\section{On-state voltage of a symmetric latched pair}

A $pnpn$ path between a supply rail and ground can be represented by a $pnp$ and an $npn$ transistor, the collector of each being connected to the base of the other. We call the pair latched when it carries a steady current with all its junctions forward biased. The voltage between its two outer terminals is then the on-state voltage $V$.

\paragraph{Question.} A model pair of identical transistors is latched at $T_0=100$~K with an emitter junction voltage $V_{BE}=1.0$~V. Its forward and reverse common-emitter gains are assumed to be $\beta_F=5$ and $\beta_R=1$. In which direction, and by how much, does $V$ move if
\begin{enumerate}
\item[(a)] the current is raised by a factor of $10$;
\item[(b)] the forward gain is doubled;
\item[(c)] the forward gain falls to $1.1$;
\item[(d)] the reverse gain is halved;
\item[(e)] the pair is cooled to $80$~K?
\end{enumerate}
Each change starts from the same reference state. Changes (b) to (e) are to be answered twice, once with $V_{BE}$ held fixed and once with the current held fixed. All numerical results belong to this model pair.

\subsection*{Model and conventions}

Label the four regions $p_1$ (anode), $n_1$, $p_2$ and $n_2$ (cathode). The $pnp$ transistor has emitter $p_1$, base $n_1$ and collector $p_2$. The $npn$ transistor has emitter $n_2$, base $p_2$ and collector $n_1$. Every junction voltage is counted as the potential of the $p$ side minus that of the $n$ side, so that a positive value means forward bias. Both collector junctions lie between $p_2$ and $n_1$ and therefore share one voltage $V_{BC}$. Adding the potential drops from anode to cathode gives
\begin{equation}
V=V_{BE}^{(pnp)}-V_{BC}+V_{BE}^{(npn)} .
\label{eq:loop}
\end{equation}
Currents are counted positive into the base and collector and out of the emitter of the $npn$ transistor, and in the opposite directions for the $pnp$ transistor.

Both transistors are at one temperature $T$ and obey the Ebers--Moll equations with the same transport saturation current $I_S$ and the same gains, which do not depend on bias. There are no shunts across the junctions and no series resistances. With $k$ the Boltzmann constant and $q$ the elementary charge, define
\begin{equation}
V_T=\frac{kT}{q},\qquad x=e^{V_{BE}/V_T}-1,\qquad y=e^{V_{BC}/V_T}-1 .
\label{eq:xy}
\end{equation}
The collector, base and emitter currents of either transistor are
\begin{equation}
\begin{aligned}
I_C&=I_S\left(x-y-\frac{y}{\beta_R}\right),\\
I_B&=I_S\left(\frac{x}{\beta_F}+\frac{y}{\beta_R}\right),\\
I_E&=I_C+I_B=I_S\left[\left(1+\frac{1}{\beta_F}\right)x-y\right].
\end{aligned}
\label{eq:em}
\end{equation}
Here $I_Sx$ and $I_Sy$ are the forward and reverse transport currents, and $I_Sx/\beta_F$ and $I_Sy/\beta_R$ are the currents of the emitter--base and collector--base diodes. Each transistor has its own collector--base diode, so the middle junction carries two such currents. A change of a gain is understood to be made at fixed $I_S$: it alters one diode current and leaves the transport currents at given junction voltages as they were.

\subsection*{The on-state voltage}

The terminal current $I$ enters through one emitter and leaves through the other, so both emitter currents equal $I$. Since $y$ is shared, the last line of Eq.~\eqref{eq:em} shows that $x$ is shared too. The two emitter junctions thus carry the same voltage, and Eq.~\eqref{eq:loop} becomes $V=2V_{BE}-V_{BC}$.

The base current of each transistor is the collector current of the other. As the two transistors are in the same state, this means $I_B=I_C$, or
\begin{equation}
\left(1-\frac{1}{\beta_F}\right)x=\left(1+\frac{2}{\beta_R}\right)y .
\label{eq:balance}
\end{equation}
This balance is the basis of the reasoning below. Its left side, multiplied by $I_S$, is the surplus of the forward transport current over the forward base current that the partner needs. Its right side is the current with which the forward-biased middle junction removes that surplus. The reverse transport current counts once, because it lowers the collector current. The collector--base diode current counts twice, because it both lowers the collector current and raises the base current. For $x>0$, a forward-biased middle junction ($y>0$) requires a positive surplus, that is, $\beta_F>1$.

For $\beta_F>1$ the balance fixes the ratio
\begin{equation}
r\equiv\frac{x}{y}=\frac{1+2/\beta_R}{1-1/\beta_F}>1 .
\label{eq:r}
\end{equation}
Inserting $V_{BC}=V_T\ln(1+x/r)$ in $V=2V_{BE}-V_{BC}$ and rearranging, we find
\begin{equation}
V=V_{BE}+V_T\ln r-V_T\ln\left[1+(r-1)e^{-V_{BE}/V_T}\right].
\label{eq:full}
\end{equation}
The magnitude of the last term is less than $(r-1)V_Te^{-V_{BE}/V_T}$, which in turn is less than $V_T/y$. When both exponentials in Eq.~\eqref{eq:xy} far exceed one, we drop this term and obtain
\begin{equation}
V=V_{BE}+V_{\mathrm{sat}},\qquad
V_{\mathrm{sat}}=\frac{kT}{q}\ln\frac{1+2/\beta_R}{1-1/\beta_F}.
\label{eq:von}
\end{equation}
The on-state voltage is one junction drop plus a saturation term. The latter equals $V_{BE}-V_{BC}$, the magnitude of the collector--emitter voltage of either saturated transistor.

To treat changes at fixed current we also need $I$. Putting $y=x/r$ in the emitter current gives
\begin{equation}
I=gI_Sx,\qquad
g=1+\frac{1}{\beta_F}-\frac{1}{r}
=\frac{2(\beta_F+\beta_R+1)}{\beta_F(\beta_R+2)} .
\label{eq:g}
\end{equation}
For large exponentials $V_{BE}=V_T\ln[I/(gI_S)]$, and Eq.~\eqref{eq:von} takes the form
\begin{equation}
V=V_T\ln\left(\frac{I}{I_S}\,\frac{r}{g}\right).
\label{eq:vi}
\end{equation}
A change of gain therefore acts through $r$ at fixed $V_{BE}$, and through $r/g$ at fixed current. With the subscript 0 marking the reference state, the shifts at constant temperature are
\begin{equation}
\Delta V\big|_{V_{BE}}=V_T\ln\frac{r}{r_0},\qquad
\Delta V\big|_{I}=V_T\ln\frac{r}{r_0}-V_T\ln\frac{g}{g_0}.
\label{eq:shifts}
\end{equation}
For first estimates we use the logarithmic derivatives of Eqs.~\eqref{eq:r} and \eqref{eq:g},
\begin{equation}
\begin{aligned}
\frac{\partial\ln r}{\partial\ln\beta_F}&=-\frac{1}{\beta_F-1}, &
\frac{\partial\ln g}{\partial\ln\beta_F}&=-\frac{\beta_R+1}{\beta_F+\beta_R+1},\\
\frac{\partial\ln r}{\partial\ln\beta_R}&=-\frac{2}{\beta_R+2}, &
\frac{\partial\ln g}{\partial\ln\beta_R}&=-\frac{\beta_R(\beta_F-1)}{(\beta_R+2)(\beta_F+\beta_R+1)} .
\end{aligned}
\label{eq:sens}
\end{equation}
All four are negative for $\beta_F>1$. At fixed current the two terms of Eq.~\eqref{eq:shifts} thus oppose each other whichever gain is changed.

\subsection*{The reference state}

At $100$~K the thermal voltage is $V_T=8.62$~mV, so that $V_{BE}/V_T=116$. The assumed gains give $r_0=3.75$ and $g_0=0.933$. The saturation term is $11.4$~mV, the middle junction is forward biased by $0.9886$~V, and the on-state voltage is
\begin{equation}
V_0=1.0114\ \mathrm{V}.
\end{equation}
The term dropped from Eq.~\eqref{eq:full} is bounded in magnitude by $9.5 \times 10^{-53}$~V. Two convenient measures for the shifts that follow are $V_T\ln 2=5.97$~mV for a factor of two and $V_T\ln 10=19.8$~mV for a decade.

\subsection*{(a) A larger current}

\paragraph{Reasoning.} The balance \eqref{eq:balance} fixes the ratio of $x$ to $y$, and $I$ is proportional to $x$. Multiplying the current by some factor therefore multiplies $x$ and $y$ by that same factor, and all three junction voltages rise by equal amounts. Two of these rises add to $V$ and one subtracts. The on-state voltage should increase as the voltage of a single ideal diode does, by $V_T\ln 10$ per decade, with no change in the saturation term.

\paragraph{Calculation.} Since $r$ and $g$ do not depend on current, Eq.~\eqref{eq:vi} gives
\begin{equation}
\Delta V=V_T\ln\frac{I}{I_0}=+19.8\ \mathrm{mV}.
\end{equation}
The differential resistance of the latched pair is $dV/dI=V_T/I$. Read in the other direction, the same relation says that raising $V_{BE}$ by $10$~mV raises $V$ by $10$~mV and multiplies the current by $3.19$.

\subsection*{(b) A doubled forward gain}

\paragraph{Reasoning.} At fixed $V_{BE}$, a higher forward gain means that less of the forward transport current is needed as base current. The surplus grows, and the middle junction must be biased further forward to remove it. Because $V_{BC}$ enters $V$ with a minus sign, $V$ falls. The effect is limited, since the surplus fraction $1-1/\beta_F$ is already $0.80$ and cannot exceed one. The first derivative in Eq.~\eqref{eq:sens} gives the estimate $-V_T\ln 2/(\beta_F-1)=-1.49$~mV. This overstates the size of the fall, because the magnitude of the derivative decreases as $\beta_F$ grows.

The same change lowers the current drawn at given $V_{BE}$, for the emitter--base diode takes less and the reverse transport current increases. If the current is to stay fixed, $V_{BE}$ must rise. In the reference state the logarithmic derivative of $r$ with respect to $\beta_F$ is $-0.250$, while that of $g$ is $-0.286$. The second is the larger in magnitude, so the rise of $V_{BE}$ should outweigh the fall of the saturation term. The difference of the two derivatives, multiplied by $V_T\ln 2$, predicts a net shift of $+0.21$~mV.

\paragraph{Calculation.} For $\beta_F=10$ we have $r=3.33$ and $g=0.800$, and Eq.~\eqref{eq:shifts} gives
\begin{equation}
\Delta V\big|_{V_{BE}}=-1.01\ \mathrm{mV},\qquad
\Delta V\big|_{I}=+0.313\ \mathrm{mV}.
\end{equation}
Both signs are as predicted. At fixed $V_{BE}$, even an unbounded increase of the forward gain would shift $V$ by no more than $1.92$~mV downward, the value obtained by raising the surplus fraction to one.

The sign at fixed current depends on the starting point. With $u=1/\beta_F$,
\begin{equation}
\frac{r}{g}=\frac{(\beta_R+2)^2}{2\beta_R\,(1-u)\left[1+(\beta_R+1)u\right]} .
\label{eq:ratio}
\end{equation}
The denominator is a downward-opening parabola in $u$ with zeros at $u=1$ and $u=-1/(\beta_R+1)$. Its maximum lies midway between them, so at fixed current $V$ has a minimum at
\begin{equation}
\beta_F^{*}=2+\frac{2}{\beta_R}.
\label{eq:star}
\end{equation}
Below this gain an increase of $\beta_F$ lowers $V$, and above it an increase raises $V$. For the assumed reverse gain $\beta_F^{*}=4$, and the reference state lies above the minimum.

The minimum at fixed current can be seen when the two shifts of Eq.~\eqref{eq:shifts} are plotted against the forward gain, at $\beta_R=1$ and $T_0=100$~K; both vanish at the reference gain $\beta_F=5$. At fixed $V_{BE}$ the voltage falls steadily as the gain grows, whereas at fixed current it passes through a shallow minimum at $\beta_F^{*}=4$ and then rises. Doubling the gain to $10$ therefore moves $V$ in opposite directions in the two cases.

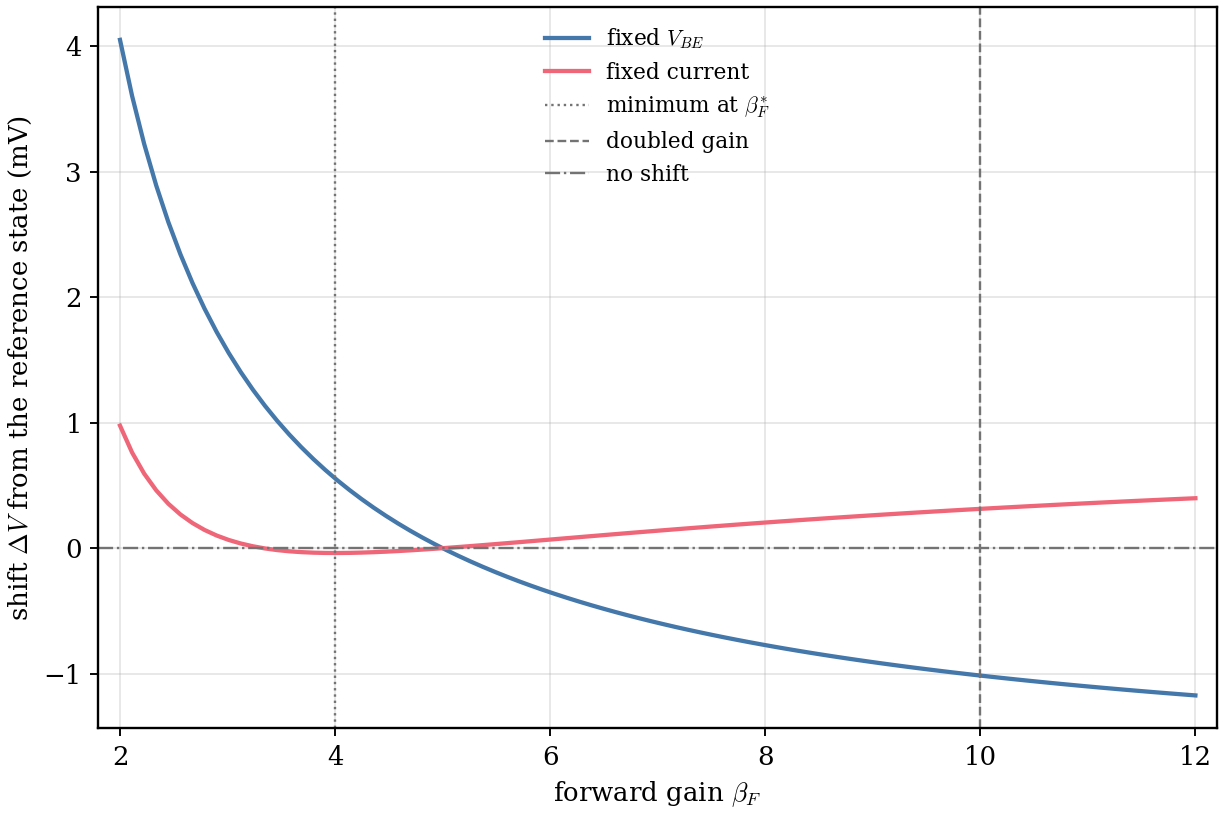

\subsection*{(c) A forward gain close to one}

\paragraph{Reasoning.} As $\beta_F$ approaches one the surplus tends to zero. The middle junction then needs less forward bias, cancels less of the two emitter drops, and $V$ rises. At $\beta_F=1.1$ the surplus fraction is $0.0909$, smaller than in the reference state by a factor of $8.8$. This is a little less than a decade, so at fixed $V_{BE}$ the rise should be a little less than $19.8$~mV.

At fixed current, $g$ increases and $V_{BE}$ falls, which offsets part of the rise. The offset is bounded, because Eq.~\eqref{eq:g} shows that $g<2$ for $\beta_F>1$. Hence $g$ can grow by at most a factor $2/g_0=2.14$, which is less than the growth of $r$. The shift should remain positive and be reduced by less than $6.57$~mV.

\paragraph{Calculation.} Now $r=33$ and $g=1.88$, so that
\begin{equation}
\Delta V\big|_{V_{BE}}=+18.7\ \mathrm{mV},\qquad
\Delta V\big|_{I}=+12.7\ \mathrm{mV}.
\end{equation}
The growth of the saturation term near $\beta_F=1$ is logarithmic. Solving Eq.~\eqref{eq:von} for the gain gives
\begin{equation}
\beta_F-1=\frac{1+2/\beta_R}{e^{V_{\mathrm{sat}}/V_T}-1-2/\beta_R},
\end{equation}
so a saturation term of $0.1$~V at this temperature requires a forward gain that exceeds one by as little as $2.7 \times 10^{-5}$.

The divergence of Eq.~\eqref{eq:von} at $\beta_F=1$ lies outside its premise of large $y$. At that gain the balance \eqref{eq:balance} gives $y=0$. The middle junction is unbiased and $V=2V_{BE}$, which is the upper limit of the latched voltage at given $V_{BE}$. For $\beta_F<1$ the balance makes $y$ negative, and the pair is no longer latched.

\subsection*{(d) A halved reverse gain}

\paragraph{Reasoning.} A lower reverse gain makes the collector--base diodes carry more current at a given $V_{BC}$. The unchanged surplus is then removed at a smaller forward bias, and $V$ rises. The diode term $2/\beta_R$ in the balance doubles while the reverse transport term stays the same, so the rise at fixed $V_{BE}$ must be less than $V_T\ln 2$. Equation~\eqref{eq:sens} gives the estimate $2V_T\ln 2/(\beta_R+2)=3.98$~mV. This time the estimate is too small, because the magnitude of the derivative increases as $\beta_R$ falls.

A smaller $V_{BC}$ also means a smaller reverse transport current, and hence a larger emitter current at given $V_{BE}$. At fixed current $V_{BE}$ must therefore fall. The logarithmic derivatives of $r$ and $g$ with respect to $\beta_R$ are $-0.667$ and $-0.190$. Here the first is the larger in magnitude, so $V$ should still rise, by an estimated $2.84$~mV.

\paragraph{Calculation.} For $\beta_R=0.5$ we have $r=6.25$ and $g=1.04$, which give
\begin{equation}
\Delta V\big|_{V_{BE}}=+4.40\ \mathrm{mV},\qquad
\Delta V\big|_{I}=+3.47\ \mathrm{mV}.
\end{equation}
The first value lies between its linear estimate and the bound $V_T\ln 2$. By Eq.~\eqref{eq:sens}, the saturation term is more sensitive to a fractional change of $\beta_R$ than to the same fractional change of $\beta_F$ when $2/(\beta_R+2)>1/(\beta_F-1)$, that is, when $\beta_F>2+\beta_R/2$. The reference state meets this condition.

\subsection*{(e) Cooling}

We assume that the gains keep their values on cooling. Equation~\eqref{eq:von} then settles the response at fixed $V_{BE}$. The response at fixed current also involves the temperature dependence of $I_S$, for which we assume
\begin{equation}
I_S(T)=I_S(T_0)\left(\frac{T}{T_0}\right)^{m}
\exp\left[-\frac{E_a}{k}\left(\frac{1}{T}-\frac{1}{T_0}\right)\right],
\label{eq:is}
\end{equation}
with an assumed activation energy $E_a=1.2$~eV and an assumed exponent $m=3$. We write $V_a=E_a/q$.

\paragraph{Reasoning.} At fixed $V_{BE}$ the saturation term is the one part of $V$ that can move, and it is proportional to $T$. Lowering the temperature by $20$ percent removes the same percentage of $11.4$~mV, so $V$ falls.

The current at fixed $V_{BE}$ varies as $T^m\exp[-q(V_a-V_{BE})/kT]$. Since $V_{BE}<V_a$, it falls on cooling, and a fixed current requires a higher $V_{BE}$. To keep the exponential constant, the difference $V_a-V_{BE}=200$~mV must shrink in proportion to $T$, which raises $V_{BE}$ by $40$~mV. The factor $T^m$ calls for a further rise. Both together far outweigh the loss in the saturation term, so at fixed current $V$ should increase by roughly this estimate.

\paragraph{Calculation.} At fixed $V_{BE}$,
\begin{equation}
\Delta V\big|_{V_{BE}}=\frac{k(T-T_0)}{q}\ln r_0=-2.28\ \mathrm{mV},
\end{equation}
and the current drops to $0.0015$ times its reference value. At fixed current, inserting Eq.~\eqref{eq:is} in Eq.~\eqref{eq:vi} and using the reference state to eliminate $I/I_S(T_0)$ gives
\begin{equation}
V(T)=V_a-\frac{T}{T_0}\,(V_a-V_0)-\frac{mkT}{q}\ln\frac{T}{T_0}.
\label{eq:vt}
\end{equation}
At $80$~K this yields $\Delta V|_I=+42.3$~mV. The shift is made up of the $40$~mV estimated above, $4.61$~mV from the factor $T^m$, and $-2.28$~mV from the saturation term. The two temperature coefficients in the reference state are
\begin{equation}
\begin{aligned}
\left.\frac{\partial V}{\partial T}\right|_{V_{BE}}&=\frac{k}{q}\ln r_0=+0.114\ \mathrm{mV/K},\\
\left.\frac{\partial V}{\partial T}\right|_{I}&=-\frac{V_a-V_0}{T_0}-\frac{mk}{q}=-2.14\ \mathrm{mV/K}.
\end{aligned}
\end{equation}
They have opposite signs, and the second is more than ten times the first in magnitude.

At fixed $V_{BE}$, temperature and gains enter through the product $T\ln r$, so a loss of forward gain can cancel the effect of cooling. The voltage is unchanged when $r=r_0^{T_0/T}$. At $80$~K and unchanged $\beta_R$ this corresponds to $\beta_F=2.35$. If the forward gain fell on cooling to a value between one and this number, $V$ would rise at fixed $V_{BE}$ as well.

\subsection*{The responses compared}

The table lists the shifts for changes (b) to (e), together with the factor by which the current changes when $V_{BE}$ is held.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $\Delta V|_{V_{BE}}$ (mV) & $I/I_0$ at fixed $V_{BE}$ & $\Delta V|_{I}$ (mV)\\
\hline
(b) $\beta_F$ doubled & $-1.01$ & $0.857$ & $+0.313$\\
(c) $\beta_F$ lowered to $1.1$ & $+18.7$ & $2.01$ & $+12.7$\\
(d) $\beta_R$ halved & $+4.40$ & $1.11$ & $+3.47$\\
(e) $T$ lowered to $80$~K & $-2.28$ & $0.0015$ & $+42.3$\\
\hline
\end{tabular}
\end{center}

The columns are linked by the result of (a). A change at fixed current can be made in two steps: first at fixed $V_{BE}$, which takes the current from $I_0$ to $I$, and then by returning the current to $I_0$. Hence
\begin{equation}
\Delta V\big|_I=\Delta V\big|_{V_{BE}}-V_T\ln\frac{I}{I_0},
\end{equation}
with $V_T$ taken at the final temperature. The sign of the response reverses when the second step opposes the first and is the larger, as in (b) and (e).

Each shift caused by a gain is $V_T$ times a function of the gains, and is therefore proportional to the temperature at which the change is made. At $100$~K none of the changes (b) to (d) moves $V$ by as much as 2 percent. These results hold for the steady state of two identical Ebers--Moll transistors with bias-independent gains, $\beta_F>1$, no shunts, no series resistance and large exponentials; the fixed-current response to cooling rests in addition on Eq.~\eqref{eq:is}. The premise of large exponentials is met in every state of the table, since $x>y$ and the smallest value of $y$, reached in (c) at fixed current, is $3.8 \times 10^{48}$.